**Ifeoma:** We need a gate insulator for a long-channel silicon transistor at 300 K: at most 0.01 escapes per electron transit and a swing of at most 70 mV per decade. The calculation shows that plain SiO₂ can do it. At 1.2 nm, the blue line is below its limit, and so is the dotted line in (b).

**Mateo:** I read the opposite: SiO₂ fails, and we need the HfO₂ stack.

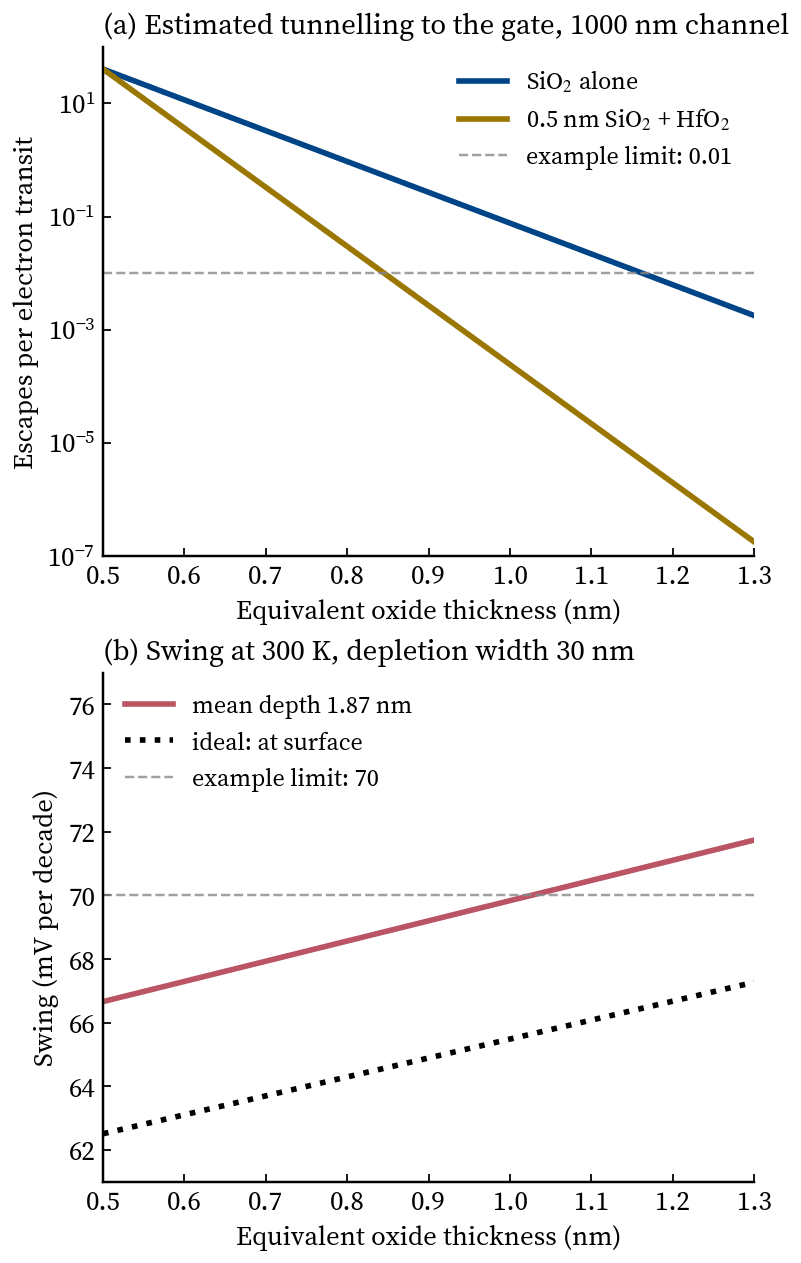

**Mateo:** At 1.2 nm in (b), go up from the dotted line to the salmon one. The dotted line puts the electrons exactly at the surface. Quantum confinement holds them deeper, on average 1.87 nm down, where the gate moves the potential less.

**Ifeoma:** And there the salmon line is above 70. So its crossing with the dashed line sets our greatest thickness. Carried up to (a), that thickness leaves blue still too leaky. You're right. Olive is already well below the limit.

**Mateo:** Its own crossing in (a) sets the least thickness. Between the two lies our window.

**Ifeoma:** Why is olive so much steeper? HfO₂ has the lower barrier.

**Mateo:** Its permittivity is 20, against 3.9 for SiO₂. Each 0.1 nm of equivalent thickness is therefore about 0.5 nm of real HfO₂. The lower barrier and lighter tunnelling mass take back part of that gain, but the slope still nearly doubles.

**Ifeoma:** Then I'd choose 0.95 nm. Olive is about a decade below its limit there, which is useful because the tunnelling estimate is only good to an order of magnitude.

**Mateo:** Agreed. Beyond the 0.5 nm of SiO₂, that leaves $0.45\times20/3.9\approx2.3$ nm of HfO₂. The swing has only about half a millivolt per decade to spare, though, and interface traps aren't included. We'll need a clean interface.